Equilibrium GaN yield from GaCl and its suppression by hydrogen

Student: GaCl and NH3 enter a hot zone, and NH3 is in large excess. Why should any gallium stay in the gas?

Lecturer: Because the reaction that deposits GaN also makes the gases that attack it:

GaCl(g) + NH3(g) ⇌ GaN(s) + HCl(g) + H2(g).

Deposition stops where the forward and backward tendencies balance. To locate that point I take these premises.

1. A parcel of ideal gas is held at a fixed temperature T and total pressure until it reaches equilibrium.
2. The reaction above is the one reaction that runs. N2 is inert, and NH3 does not decompose in the parcel.
3. GaN is a pure solid. Its surface energy, its volume beside that of the gas, and the effect of pressure on its chemical potential are neglected.

The entering partial pressures are g for GaCl, a for NH3, h for H2 and c for HCl. All four are positive unless I set one to zero.

Student: What is the unknown? A deposit is a solid, and a solid has no partial pressure.

Lecturer: We measure the deposit by the gallium pressure that the gas has lost. If n moles of GaN form from a parcel of volume V, define

D = nRT/V.

Positive D means deposition, and negative D means that existing GaN has gone into the gas.

Student: At constant total pressure, won't V change as the reaction runs? Then D would not be a plain difference of pressures.

Lecturer: Count the gas molecules. Two are consumed and two are produced, so the total amount of gas stays fixed. At fixed T and total pressure, V stays fixed too. Each partial pressure therefore changes by D with its stoichiometric sign:

P_GaCl = g − D
P_NH3 = a − D
P_HCl = c + D
P_H2 = h + D.

Student: And the balance condition? I would rather see it derived than be handed an equilibrium constant.

Lecturer: Each gas has the chemical potential μ = μ° + RT ln(P/P°), where P° is the standard pressure. By premise 3, GaN has μ = μ°. The Gibbs energy change per mole of forward reaction is products minus reactants:

ΔG = μ_GaN + μ_HCl + μ_H2 − μ_GaCl − μ_NH3
   = ΔG° + RT ln[P_HCl P_H2 / (P_GaCl P_NH3)].

The two factors P° in the numerator cancel the two in the denominator. Now define K = exp(−ΔG°/RT), which is a pure number. Then

ΔG = RT ln[P_HCl P_H2 / (K P_GaCl P_NH3)].

At fixed T and total pressure the reaction runs in the direction that lowers the Gibbs energy. It runs forward when K P_GaCl P_NH3 exceeds P_HCl P_H2, and backward when it is smaller. With solid present, equilibrium requires

K P_GaCl P_NH3 = P_HCl P_H2.

Student: Put the four pressures in and you have a quadratic in D.

Lecturer: Yes:

K(g − D)(a − D) = (h + D)(c + D).

Now comes the excess premise: the magnitude of D is small beside both a and h. We replace a − D by a and h + D by h. GaCl and HCl keep their changes, because D can be comparable with g or c. The balance becomes linear:

Ka(g − D) = h(c + D).

Multiply out:

Kag − KaD = hc + hD.

Collect the terms in D:

Kag − hc = (h + Ka)D.

Since h + Ka is positive, we may divide:

D = (Kag − hc)/(h + Ka).

In full notation, with a superscript 0 for entering values of the two scarce gases,

D = (K P_NH3 P⁰_GaCl − P_H2 P⁰_HCl)/(P_H2 + K P_NH3).

Student: Could this formula deposit more gallium than came in?

Lecturer: Subtract it from g and add it to c:

g − D = (g + c) h/(h + Ka)
c + D = (g + c) Ka/(h + Ka).

Both are positive, so D lies between −c and g. These lines also show what the equilibrium does. Every chlorine atom sits in either GaCl or HCl, so the sum g + c is conserved. The equilibrium divides it between GaCl and HCl in the ratio h : Ka. Hydrogen moves chlorine to the gallium side, and that gallium stays in the gas.

Student: That is a picture. Can you prove that more hydrogen lowers the deposit for every choice of the other pressures?

Lecturer: Write D = g − (g + c)h/(h + Ka) and differentiate with respect to h at fixed g, c, a and K. The derivative of h/(h + Ka) is Ka/(h + Ka)², so

∂D/∂h = −Ka(g + c)/(h + Ka)².

This is negative for all positive pressures. The same form differentiated with respect to a gives

∂D/∂a = Kh(g + c)/(h + Ka)²,

which is positive. Ammonia raises the deposit and hydrogen lowers it.

Student: Suppose some NH3 splits into N2 and H2 before it meets the GaCl. Does that ruin the formula?

Lecturer: It changes the inputs. The symbols a and h are the pressures that enter the equilibrium parcel, so they must be taken after the splitting. If a is lower and h is higher at the same g and c, the two derivatives say that D falls on both counts.

Student: How much hydrogen does it take to do serious damage?

Lecturer: Define the yield Y = D/g, the fraction of the entering gallium that is deposited. Take first a feed without HCl, c = 0:

Y = Ka/(h + Ka).

The yield is one half at h = Ka. That product sets the hydrogen pressure scale.

Student: With c = 0 that expression stays positive however large h is. So hydrogen cannot etch GaN?

Lecturer: Within premise 2 it cannot do so without HCl. The backward reaction needs both gases. With HCl in the feed, the numerator Kag − hc vanishes at

h* = Kag/c.

Below h* the gas deposits GaN. Above h* the formula gives a negative D, and as h grows without limit D tends to −c: all the entering HCl is turned into GaCl.

Student: Suppose D comes out negative and the wall is bare. Where would the gallium come from?

Lecturer: From nowhere, so D is then zero. The equality that we solved requires solid GaN to be present. Let b be the gallium pressure that the available solid would supply if all of it went into the gas. The deposit cannot be less than −b. While D is above the root of the linear balance, Ka(g − D) is smaller than h(c + D), and the reaction runs backward. It stops at the root or when the solid is used up, whichever comes first. For a negative root the actual value is therefore

the larger of (Kag − hc)/(h + Ka) and −b.

A bare wall has b = 0 and gives D = 0. A thick GaN layer has a large b, and the negative root is the amount etched.

Student: I still distrust the excess premise. You froze two pressures that the reaction itself changes. Could that even give the wrong sign?

Lecturer: Test it against the quadratic. Define

f(D) = K(g − D)(a − D) − (h + D)(c + D),

and suppose a > g and h > c. All four pressures are then positive for D between −c and g. The slope is

f′(D) = −[K(g − D) + K(a − D) + (h + D) + (c + D)],

which is negative there. At the ends,

f(−c) = K(g + c)(a + c) > 0
f(g) = −(h + g)(c + g) < 0.

So f has one root in this interval. At D = 0 we have f(0) = Kag − hc, which is the numerator of the linear result. If it is positive, the decreasing function f has its root at positive D. If it is negative, the root is at negative D. The sign and the threshold h* survive without the excess premise.

Student: And the size?

Lecturer: Call the linear result D₁ and insert it into f. The terms of the linear balance cancel, which leaves

f(D₁) = −D₁[K(g − D₁) + c + D₁].

The bracket is positive, because g − D₁ and c + D₁ are. For deposition, D₁ > 0 makes f(D₁) negative, so the root of the decreasing f lies below D₁. For etching, D₁ < 0 makes f(D₁) positive, so the root lies above D₁. In both cases the linear formula overstates the magnitude.

Student: Then what about a hydrogen-free feed? Your formula tends to D = g as h goes to zero. Total deposition looks too good.

Lecturer: It is too good, because h is then no longer large beside D. Use the quadratic with h = 0, keeping a > g:

K(g − D)(a − D) = D(c + D).

At D = 0 the left side is larger. At D = g the left side is zero and the right side is positive. The root lies between them, so the yield is below one. The reaction makes its own hydrogen.

Student: Now give me numbers for GaN at 1050 °C in N2 with 5 percent H2.

Lecturer: The total pressure is 100 kPa. The entering pressures are a = 20 kPa of NH3, g = 100 Pa of GaCl and c = 10 Pa of HCl. The rest is carrier gas, and H2 makes up 5 percent of that carrier:

h = 3.99 kPa.

For K we need ΔG°. I use a model reaction with an assumed heat release q = 110 kJ/mol and an assumed entropy loss s = 85 J/(mol K), both taken as standard values at the growth temperature. Then ΔG° = −q + Ts, and

ln K = q/(RT) − s/R.

With T = (1050 + 273.15) K = 1323.15 K this gives K = 0.799. The yields below belong to this model, since they rest on q and s.

Student: So the hydrogen scale comes first?

Lecturer: It is Ka = 16.0 kPa, which is larger than h. The linear formula gives

D = (Kag − hc)/(h + Ka) = 78.0 Pa,

so the yield is Y = 78.0 percent.

Student: And the quadratic, since I distrusted the premise?

Lecturer: Its root gives 77.6 percent. That is lower, as we proved, and the difference is less than one percentage point.

Student: What did the hydrogen cost us?

Lecturer: Keep the temperature, the total pressure and the three reagent pressures, and change the carrier. With pure N2 the quadratic for h = 0 gives a yield of 99.3 percent. With pure H2 we have h = 79.9 kPa, and the linear formula gives 8.34 percent.

Student: Would the pure H2 carrier etch a GaN layer?

Lecturer: Not with this feed. The threshold is h* = Kag/c = 160 kPa, and the pure H2 carrier stays below it. D remains positive: hydrogen has suppressed the deposit without reversing the reaction.

When does hydrogen merely suppress the deposit, and when does it etch the layer? The plot shows the yield from the quadratic over a thick GaN layer against the H2 share of the carrier, for three HCl pressures c, at 1050 °C and 100 kPa total pressure with a = 20 kPa and g = 100 Pa. Without HCl and with c = 10 Pa the yield falls but stays positive up to pure H2, whereas with c = 50 Pa it passes through zero and the layer is etched.

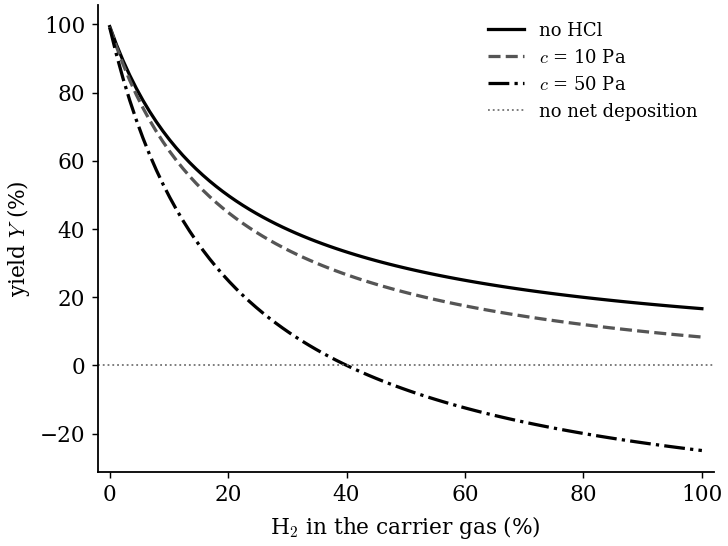

